# Arsenic dose of a trapping layer at a moving oxide interface

## Model and conventions

Arsenic-doped silicon is oxidised in a plasma at low temperature. The oxide thickness grown since the start of the process is $X$. Growth of an oxide thickness $\mathrm{d}X$ consumes a silicon thickness $b\,\mathrm{d}X$, so $b$ is the ratio of consumed silicon to grown oxide. Concentrations count arsenic atoms per volume of the material in which they sit, and doses count atoms per area of interface. The model rests on five premises.

1. Arsenic does not diffuse in the silicon. The silicon that reaches the interface carries the uniform bulk concentration $C_b$.
2. A layer of constant width $d$ moves with the interface. Its concentration $C_{\text{layer}}$ is uniform across $d$, and its dose is $N=C_{\text{layer}}\,d$.
3. The layer is unsaturated: its trapping sites are so sparsely occupied that the ratio $C_{\text{layer}}/C_{\text{ox}}=m$ is a constant. Here $C_{\text{ox}}$ is the concentration in the oxide that is just being formed.
4. Arsenic in oxide that has left the layer is immobile and does not return.
5. The layer is empty at the start, $N(0)=0$, and arsenic leaves it by no path other than incorporation into new oxide.

The product of partition ratio and width is a length,

$$\lambda = m\,d .$$

By premises 2 and 3, the new oxide contains

$$C_{\text{ox}}=\frac{C_{\text{layer}}}{m}=\frac{N}{\lambda}.$$

The result to be derived is

$$N(X)=b\,C_b\,m\,d\left[1-\exp\!\left(-\frac{X}{m\,d}\right)\right].$$

## First derivation: flux balance at the moving layer

Take the frame that moves with the layer, and let the oxide grow at the rate $g(t)=\mathrm{d}X/\mathrm{d}t>0$. Silicon enters the layer at the speed $b\,g$, and oxide leaves it at the speed $g$. With no diffusion on either side, both arsenic fluxes are convective:

$$J_{\text{in}}=b\,g\,C_b,\qquad J_{\text{out}}=g\,C_{\text{ox}}=\frac{g\,N}{\lambda}.$$

Conservation of arsenic in the layer gives

$$\frac{\mathrm{d}N}{\mathrm{d}t}=g\left(b\,C_b-\frac{N}{\lambda}\right).$$

Division by $g$ replaces time by oxide thickness:

$$\frac{\mathrm{d}N}{\mathrm{d}X}+\frac{N}{\lambda}=b\,C_b .$$

The growth rate has cancelled. Two processes with different growth laws but the same $b$, $C_b$, $m$ and $d$ therefore give the same dose at the same $X$.

Multiply the equation by $e^{X/\lambda}$. The left side becomes a total derivative:

$$\frac{\mathrm{d}}{\mathrm{d}X}\left(N e^{X/\lambda}\right)=b\,C_b\,e^{X/\lambda}.$$

Integration from 0 to $X$ with $N(0)=0$ yields

$$N(X)\,e^{X/\lambda}=b\,C_b\int_0^X e^{X'/\lambda}\,\mathrm{d}X'=b\,C_b\,\lambda\left(e^{X/\lambda}-1\right).$$

Multiplication by $e^{-X/\lambda}$ and insertion of $\lambda=m\,d$ give the stated result.

## Second derivation: a sequence of equilibrium stages

This route uses finite amounts and a geometric series in place of a differential equation. Divide the final oxide thickness into $n$ slices of thickness $\delta=X/n$, and let $N_k$ be the layer dose after $k$ slices, with $N_0=0$.

In one stage, a silicon thickness $b\,\delta$ is consumed and its arsenic, $b\,C_b\,\delta$ per area, joins the layer. The layer and the new slice then share their arsenic until their concentrations have the ratio $m$. The slice concentration is thus $N_{k+1}/\lambda$, and the slice holds the dose $N_{k+1}\delta/\lambda$. After this exchange the slice is frozen. Conservation over the stage reads

$$N_k+b\,C_b\,\delta=N_{k+1}\left(1+\frac{\delta}{\lambda}\right).$$

With the retained fraction

$$q=\frac{1}{1+\delta/\lambda}=\frac{\lambda}{\lambda+\delta},$$

the recursion is

$$N_{k+1}=q\left(N_k+b\,C_b\,\delta\right).$$

The arsenic that enters in the last stage is multiplied by $q$ once, that of the stage before it twice, and that of the first stage $n$ times. Hence

$$N_n=b\,C_b\,\delta\sum_{j=1}^{n}q^{\,j}=b\,C_b\,\delta\,\frac{q}{1-q}\left(1-q^n\right).$$

Since $1-q=\delta/(\lambda+\delta)$, the quotient is $q/(1-q)=\lambda/\delta$. The slice thickness cancels from the prefactor:

$$N_n=b\,C_b\,\lambda\left[1-\left(1+\frac{X}{n\lambda}\right)^{-n}\right].$$

By premise 4, oxide exchanges arsenic with the layer at the moment of its formation and not afterwards. The slice thickness must therefore go to zero, which means $n\to\infty$ at fixed $X$. Set $\xi=X/\lambda$. For $u>0$ the logarithm obeys $u-u^2/2<\ln(1+u)<u$, so with $u=\xi/n$

$$\xi-\frac{\xi^2}{2n}<n\ln\!\left(1+\frac{\xi}{n}\right)<\xi .$$

Both bounds tend to $\xi$. The power $(1+\xi/n)^{-n}$ therefore tends to $e^{-\xi}$, and

$$\lim_{n\to\infty}N_n=b\,C_b\,m\,d\left[1-\exp\!\left(-\frac{X}{m\,d}\right)\right].$$

The upper bound also shows that $N_n$ lies below this limit for every finite $n$. 

## Early growth, plateau and the arsenic left in the oxide

For $X\ll\lambda$, expansion of the exponential gives

$$N=b\,C_b X\left(1-\frac{X}{2\lambda}+\dots\right).$$

The leading term is the whole arsenic content of the consumed silicon: the moving layer first collects what it meets, like a snowplough. For $X\gg\lambda$ the dose approaches

$$N_\infty=b\,C_b\,m\,d .$$

At this plateau $C_{\text{ox}}=b\,C_b$, so each new thickness of oxide carries away as much arsenic as the consumed silicon delivers. The plateau comes from this balance of flows and not from a filling of the trapping sites. Half of it is reached at $X=\lambda\ln 2$.

The oxide formed when the grown thickness was $y$ keeps the concentration

$$C_{\text{ox}}(y)=\frac{N(y)}{\lambda}=b\,C_b\left(1-e^{-y/\lambda}\right).$$

Its integral is

$$\int_0^X C_{\text{ox}}(y)\,\mathrm{d}y=b\,C_b X-b\,C_b\lambda\left(1-e^{-X/\lambda}\right)=b\,C_bX-N(X).$$

The doses in layer and oxide thus add up to the arsenic of the consumed silicon.

## Worked example

A model wafer has the given concentration $C_b=$ 5 × 10¹⁹ cm$^{-3}$. The assumed parameters are $b=$ 0.44, $m=$ 20 and $d=$ 1 nm. They give $\lambda=$ 20 nm, a plateau dose of 4.40 × 10¹³ cm$^{-2}$ and a half-plateau thickness of 13.9 nm. The dose at four given oxide thicknesses follows from the formula.

| $X$ (nm) | Swept dose $b\,C_bX$ (cm$^{-2}$) | Layer dose $N$ (cm$^{-2}$) | $N/(b\,C_bX)$ |
|---|---|---|---|
| 1 | 2.20 × 10¹² | 2.15 × 10¹² | 0.975 |
| 10 | 2.20 × 10¹³ | 1.73 × 10¹³ | 0.787 |
| 40 | 8.80 × 10¹³ | 3.80 × 10¹³ | 0.432 |
| 100 | 2.20 × 10¹⁴ | 4.37 × 10¹³ | 0.199 |

At $X=$ 10 nm the stage formula gives 1.47 × 10¹³ cm$^{-2}$ for one slice, 1.70 × 10¹³ cm$^{-2}$ for ten slices and 1.73 × 10¹³ cm$^{-2}$ for a hundred. These values rise towards the continuous result in the table.

The layer dose follows the swept dose in thin oxide and bends over to the plateau $N_\infty$ around $X=\lambda$, where the two limiting lines cross. Both doses are plotted against the oxide thickness on logarithmic axes for the model wafer, with $C_b=$ 5 × 10¹⁹ cm$^{-3}$, $b=$ 0.44, $m=$ 20 and $d=$ 1 nm held fixed.

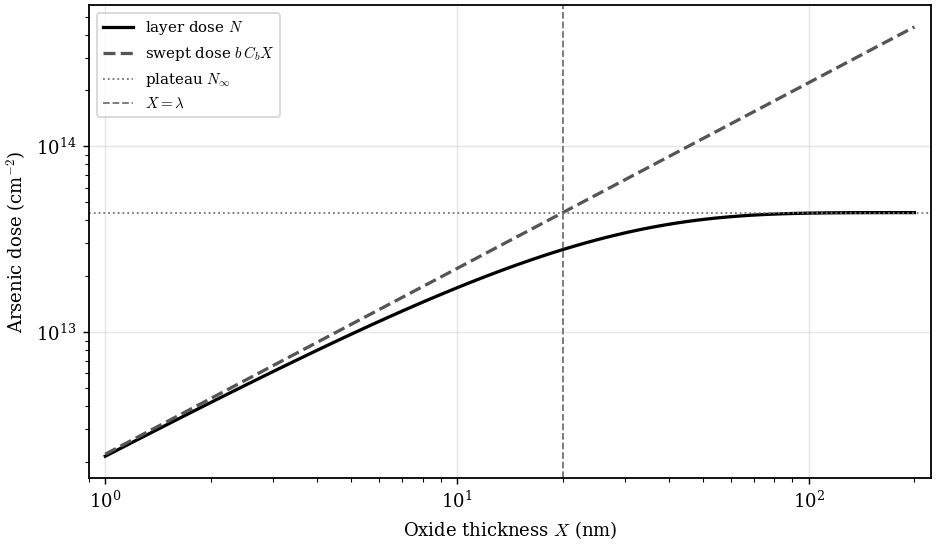

## What each route assumes

Both routes use the five premises. They differ in how the premises enter.

**The flux balance** takes $C_{\text{ox}}=N/\lambda$ as a relation that holds at each instant. It does not ask whether equilibrium or a steady ratio of capture and release produces the constant $m$. It requires that $N$ be a differentiable function of $X$. During a pause in growth $g=0$, both fluxes vanish, and $N$ and $X$ stay constant, so a pause does not change $N(X)$.

Two of the premises are easily relaxed on this route. If the layer starts with the dose $N_0$, the integration adds the term $N_0e^{-X/\lambda}$. If the bulk concentration depends on the depth $z$ of consumed silicon, $C_b$ stays under the integral with $z=bX'$:

$$N(X)=b\int_0^X C_b(bX')\,e^{-(X-X')/\lambda}\,\mathrm{d}X' .$$

**The stage sequence** assumes that the layer and a slice exchange arsenic until the ratio $m$ is reached, and that the slice then freezes. It needs no derivative of $N$ and no growth rate. It uses the uniformity of $C_b$ when it gives each stage the same supply, and it uses the immobility of arsenic in the oxide when it lets the slice thickness go to zero.

**The unsaturated layer** is a premise of both routes, and a finite number of sites gives a measure of it. Let the layer have $N_s$ sites per area. Let capture from the forming oxide be proportional to $C_{\text{ox}}(N_s-N)$ and release be proportional to $N$. When the two rates are equal, and the constants are chosen so that $C_{\text{ox}}=N/\lambda$ is recovered for $N\ll N_s$,

$$C_{\text{ox}}=\frac{N}{\lambda\,(1-N/N_s)} .$$

The plateau condition $C_{\text{ox}}=b\,C_b$ then reads $N=N_\infty(1-N/N_s)$, with the solution

$$N=\frac{N_\infty}{1+N_\infty/N_s}.$$

The constant-$m$ plateau is recovered for $N_\infty\ll N_s$. With an assumed site density of 5 × 10¹⁴ cm$^{-2}$, the plateau of the model wafer lies 8.1 percent below $N_\infty$.